\section*{Does the voltage drop between the fingers shift the optimum emitter sheet resistance?}

\textbf{Question.} I am choosing the sheet resistance $R_s$ of a boron emitter on n-type silicon, with parallel fingers at a pitch $s=1.2$~mm. The saturation current density is $J_0=J_{0b}+c/R_s$. My notes add the lateral ohmic loss to the loss from a lower open-circuit voltage and minimise the sum. With $V_t=kT/q$ they arrive at
\begin{equation}
J_{0b}R_s^2+cR_s=\frac{12\,c\,V_t}{J s^2},
\label{eq:old}
\end{equation}
and at $R_s=12V_t/(Js^2)$ if emitter recombination dominates. The ohmic term uses one current density $J$ everywhere between the fingers. But the junction midway between two fingers is at a higher forward voltage than the junction beside a finger, so it should recombine more and deliver less. Does that move the optimum, in which direction, and by how much?

\bigskip
\textbf{Answer.} It moves the optimum to a lower sheet resistance. The first correction turns your equation into
\begin{equation}
\left(J_{0b}R_s^2+cR_s\right)\left[1+\frac{J s^2R_s}{60V_t}\left(1-\frac{2V_t}{V}\right)\right]=\frac{12\,c\,V_t}{J s^2},
\label{eq:new}
\end{equation}
where $V$ is the voltage at the fingers and $J$ the delivered current density, both at the optimum. For your pitch and the model parameters below, $R_s$ falls from 193 to 187~$\Omega$, a reduction of 3.5\%.

\subsection*{Where the assumption enters}

Count $J$ as positive when the cell delivers current. Let $x$ be the distance from the midline between two fingers. If every unit of area feeds the same $J$ into the emitter, the sheet current per unit finger length is $Jx$, and the ohmic loss per unit area is
\begin{equation}
\frac{2}{s}\int_0^{s/2}R_s(Jx)^2\,dx=\frac{J^2R_ss^2}{12}.
\label{eq:ohm}
\end{equation}
This is the step that uses a uniform current.

For the voltage term, take the diode law $J=J_L-J_0e^{V/V_t}$ with photocurrent density $J_L$. At fixed $J$ it gives $V=V_t\ln[(J_L-J)/J_0]$, so a change of $J_0$ shifts the whole curve, including its open-circuit point, by $-V_t\,\delta\ln J_0$. The power lost per unit area is $JV_t\,\delta\ln J_0$. The quantity to minimise is therefore
\begin{equation}
\frac{J^2s^2R_s}{12}+JV_t\ln\left(J_{0b}+\frac{c}{R_s}\right).
\end{equation}
Setting its derivative with respect to $R_s$ to zero gives (\ref{eq:old}). It helps to write this with two dimensionless numbers,
\begin{equation}
f=\frac{c}{J_{0b}R_s+c},\qquad g=\frac{Js^2R_s}{4V_t}.
\end{equation}
Here $f$ is the emitter's share of $J_0$, and $g$ measures the lateral voltage drop in units of $V_t$. Equation (\ref{eq:old}) then reads $f=g/3$.

\subsection*{Dropping the assumption}

Let the junction voltage be $V+w(x)$, with $w=0$ at the finger. I keep these premises: $J_L$, $R_s$ and $J_0$ do not depend on position, the diode law holds locally, and the emitter is the one lateral path with resistance. Set $y=2x/s$, $\theta=w/V_t$ and
\begin{equation}
r=\frac{R_ss^2}{4V_t},\qquad J_r=J_0e^{V/V_t}.
\end{equation}
Ohm's law in the sheet and conservation of current give
\begin{equation}
\theta''=-r\left(J_L-J_re^{\theta}\right),\qquad \theta'(0)=0,\quad \theta(1)=0.
\label{eq:ode}
\end{equation}
The current density beside the finger is $J_e=J_L-J_r$. The delivered density is the mean over the pitch,
\begin{equation}
J=F(J_r,r)=J_L-J_r\int_0^1e^{\theta}\,dy .
\end{equation}

Expand $\theta=r\theta_1+r^2\theta_2+\dots$ at fixed $J_r$. The first two orders obey $\theta_1''=-J_e$ and $\theta_2''=J_r\theta_1$, so
\begin{equation}
\theta_1=\frac{J_e}{2}(1-y^2),\qquad
\theta_2=-\frac{J_rJ_e}{24}\left(5-6y^2+y^4\right).
\end{equation}
The first is the parabola of the uniform-current picture. The second is negative for $y<1$: the extra recombination takes current out of the sheet and flattens the parabola. The required means are
\begin{equation}
\int_0^1\theta_1\,dy=\frac{J_e}{3},\qquad
\int_0^1\left(\theta_2+\frac{\theta_1^2}{2}\right)dy=\frac{J_e(J_e-2J_r)}{15},
\end{equation}
and hence
\begin{equation}
F=J_e-\frac{r}{3}J_rJ_e-\frac{r^2}{15}J_rJ_e(J_e-2J_r)+O(r^3).
\label{eq:F}
\end{equation}

\subsection*{The optimum with both variables free}

The power per unit area at the fingers is $P=VF(J_r,r)$. No separate ohmic term is needed, because the lateral drop acts on $P$ through $F$. Two conditions fix the optimum.

First, $V$ is at the maximum power point. Since $\partial J_r/\partial V=J_r/V_t$,
\begin{equation}
F+\frac{V}{V_t}\,J_r\frac{\partial F}{\partial J_r}=0 .
\label{eq:mpp}
\end{equation}
Second, $P$ is stationary in $R_s$. A relative increase of $R_s$ raises $r$ by the same fraction and changes $\ln J_r$ by $-f$ times that fraction, so
\begin{equation}
r\frac{\partial F}{\partial r}-fJ_r\frac{\partial F}{\partial J_r}=0 .
\label{eq:rs}
\end{equation}
These conditions hold before any expansion in $r$. From (\ref{eq:F}), with $J_e=J_L-J_r$ differentiated as well,
\begin{align}
-r\frac{\partial F}{\partial r}&=\frac{rJ_rJ_e}{3}\left[1+\frac{2r}{5}(J_e-2J_r)\right],\\
-J_r\frac{\partial F}{\partial J_r}&=J_r\left[1+\frac{r}{3}(J_e-J_r)\right],
\end{align}
each to the order needed. Their ratio is
\begin{equation}
f=\frac{rJ_e}{3}\left[1+\frac{r}{15}(J_e-7J_r)\right].
\end{equation}
Now replace the current density beside the finger by the delivered one. Equation (\ref{eq:F}) gives $J_e=J(1+rJ_r/3)$ to first order, which changes $-7J_r$ to $-2J_r$. In the correction term, (\ref{eq:mpp}) supplies $J_r=JV_t/V$ at lowest order. With $g=rJ$,
\begin{equation}
f=\frac{g}{3}\left[1+\frac{g}{15}\left(1-\frac{2V_t}{V}\right)\right]+O(g^3).
\label{eq:main}
\end{equation}
Inserting the definitions of $f$ and $g$ gives (\ref{eq:new}).

At lowest order your notes are recovered, although the bookkeeping differs. There the sheet dissipates $J^2R_ss^2/12$ at fixed current. Here the voltage at the finger is the variable, and the same loss appears as current lost to recombination. The non-uniformity first changes the optimum condition at the next order.

\subsection*{Size of the shift}

Let $R_0$ be the solution of (\ref{eq:old}), and let $f_0$ be the emitter's share there, so that $g_0=3f_0$. The left side of (\ref{eq:old}) has the logarithmic derivative
\begin{equation}
\frac{d\ln(J_{0b}R_s^2+cR_s)}{d\ln R_s}=2-f .
\end{equation}
Linearising (\ref{eq:new}) in the correction term therefore gives
\begin{equation}
\frac{\Delta R_s}{R_0}=-\frac{f_0}{5(2-f_0)}\left(1-\frac{2V_t}{V}\right).
\label{eq:shift}
\end{equation}
At fixed $V/V_t$ the relative shift depends on pitch, current density and recombination parameters through $f_0$ alone. For $V>2V_t$ it is negative, and its magnitude grows with $f_0$.

For your layout take $T=300$~K and these assumed model parameters: a delivered current density of 38~mA/cm$^2$, a finger voltage of 0.6~V and a ratio $c/J_{0b}=100~\Omega$. This ratio is the sheet resistance at which the emitter and the rest of the cell contribute equally to $J_0$. The separate values of $c$ and $J_{0b}$ are not needed, since (\ref{eq:new}) can be divided by $J_{0b}$. The steps are:
\begin{itemize}
\item The thermal voltage is 25.9~mV, and $12V_t/(Js^2)=567~\Omega$.
\item Equation (\ref{eq:old}) gives $R_0=193~\Omega$ and $f_0=0.341$.
\item The linear formula (\ref{eq:shift}) gives a reduction of 3.8\%.
\item Solving (\ref{eq:new}) without linearising gives 187~$\Omega$, a reduction of 3.5\%.
\end{itemize}
At this sheet resistance the parabola puts the midline $R_sJs^2/8=12.8$~mV above the finger. The local recombination current there is 1.64 times its value beside the finger.

The ratio $c/J_{0b}$ is the parameter that sets $f_0$, so here are two further assumed values beside the first, with $J$, $V$, $T$ and $s$ unchanged:

\begin{center}
\begin{tabular}{ccccc}
$c/J_{0b}$ ($\Omega$) & $R_0$ ($\Omega$) & $f_0$ & $R_s$ from (\ref{eq:new}) ($\Omega$) & reduction (\%)\\
\hline
30 & 116 & 0.205 & 114 & 2.0\\
100 & 193 & 0.341 & 187 & 3.5\\
300 & 289 & 0.509 & 273 & 5.5
\end{tabular}
\end{center}

\subsection*{What the shift costs in power}

Suppose you keep $R_0$ anyway. The power is stationary at the corrected optimum, so the penalty is quadratic in the relative error $\delta$ of $R_s$. At leading order, with $J$ held fixed, the derivative of the loss with respect to $\ln R_s$ is $JV_t(g/3-f)$. Here $g$ is proportional to $R_s$, and $df/d\ln R_s=-f(1-f)$. Using $g/3=f$ at the optimum,
\begin{equation}
\frac{\Delta P}{P}=-\frac{1}{2}\,f(2-f)\,\frac{V_t}{V}\,\delta^2 .
\end{equation}
For the worked case this is a relative power loss of 16 parts per million. The uniform-current assumption thus shifts the target sheet resistance by a few percent, while the model's power hardly responds.

\subsection*{The emitter-dominated formula}

Your second formula has $f=1$ and hence $g=3$, so an expansion in $g$ is no longer ordered by a small parameter. There is a way round this in the limit $V/V_t\to\infty$ at fixed $g$. Then $J_r/J\to0$, recombination no longer bends the parabola, and $\theta=g(1-y^2)/2$. Define
\begin{equation}
M(g)=\int_0^1e^{g(1-y^2)/2}\,dy=e^{g/2}\sqrt{\frac{\pi}{2g}}\;\mathrm{erf}\sqrt{\frac{g}{2}} .
\end{equation}
In this limit $\partial F/\partial r=-J_rJ\,M'(g)$ and $\partial F/\partial J_r=-M(g)$ at leading order in $J_r/J$. Condition (\ref{eq:rs}) becomes
\begin{equation}
f=g\,\frac{d\ln M}{dg}=\frac{g-1}{2}+\sqrt{\frac{g}{2\pi}}\;\frac{e^{-g/2}}{\mathrm{erf}\sqrt{g/2}} .
\label{eq:closed}
\end{equation}
This also explains the coefficient in (\ref{eq:main}). The expansion of $\ln M$ starts with the mean of $(1-y^2)/2$, which is $1/3$, followed by half its variance, which is $1/45$. So $f=g/3+g^2/45+\dots$, and the first correction measures the spread of the junction voltage over the pitch.

For $f=1$ the root of (\ref{eq:closed}) is $g=2.61$ instead of 3. The emitter-dominated optimum becomes
\begin{equation}
R_s=10.4\;\frac{V_t}{Js^2},
\end{equation}
which is 13\% below $12V_t/(Js^2)$. This number belongs to the limit $V/V_t\to\infty$ and uses no expansion in $g$.

How far does the optimum fall below the uniform-current condition as the emitter's share of $J_0$ grows? The plot shows the optimum $g$ against $f$ in the limit $V/V_t\to\infty$, up to the physical bound $f=1$, where emitter recombination is all of $J_0$. The closed form (\ref{eq:closed}) bends away from the straight line $g=3f$ and ends at 2.61 instead of 3, while the first correction stays close to it over the whole range.

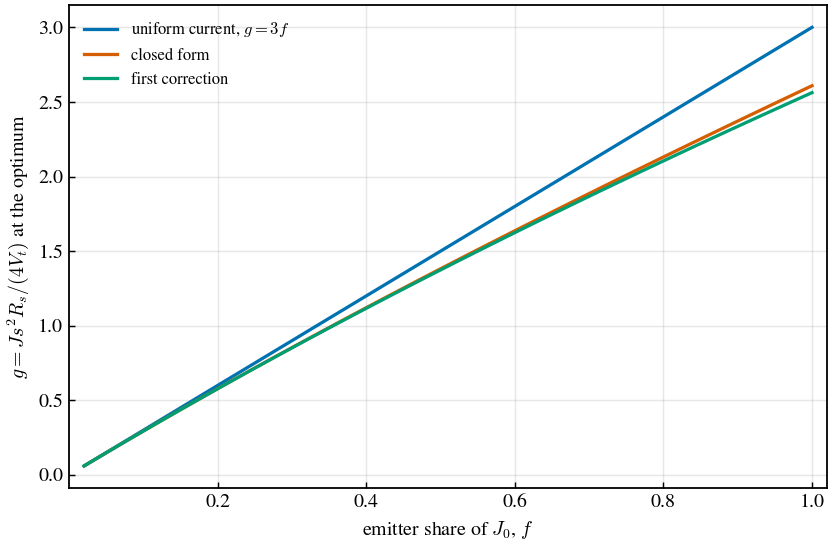

\subsection*{A check without the expansion}

Equation (\ref{eq:ode}) has a first integral. Multiply it by $\theta'$ and integrate from the midline, where $\theta=\theta_m$:
\begin{equation}
\frac{\theta'^2}{2}=rW(\theta),\qquad
W(\theta)=J_L(\theta_m-\theta)-J_r\left(e^{\theta_m}-e^{\theta}\right).
\end{equation}
The distance from midline to finger is 1 in the variable $y$, and $F=-\theta'(1)/r$. Therefore
\begin{equation}
\sqrt r=\int_0^{\theta_m}\frac{d\theta}{\sqrt{2W(\theta)}},\qquad
F=\sqrt{\frac{2W(0)}{r}} .
\end{equation}
A choice of $J_r/J_L$ and $\theta_m$ thus fixes $r$ and $F$, and differentiating the integral gives both derivatives in (\ref{eq:mpp}) and (\ref{eq:rs}).

Take the test point $J_r/J_L=0.03$ and $\theta_m=0.5$. It corresponds to $V/V_t=23.0$ and $g=1.00$. The three values of $f$ are:
\begin{itemize}
\item full distributed model: 0.3537;
\item uniform current, $g/3$: 0.3345;
\item first correction, equation (\ref{eq:main}): 0.3550.
\end{itemize}
At this point the correction removes more than two thirds of the error of the uniform-current condition.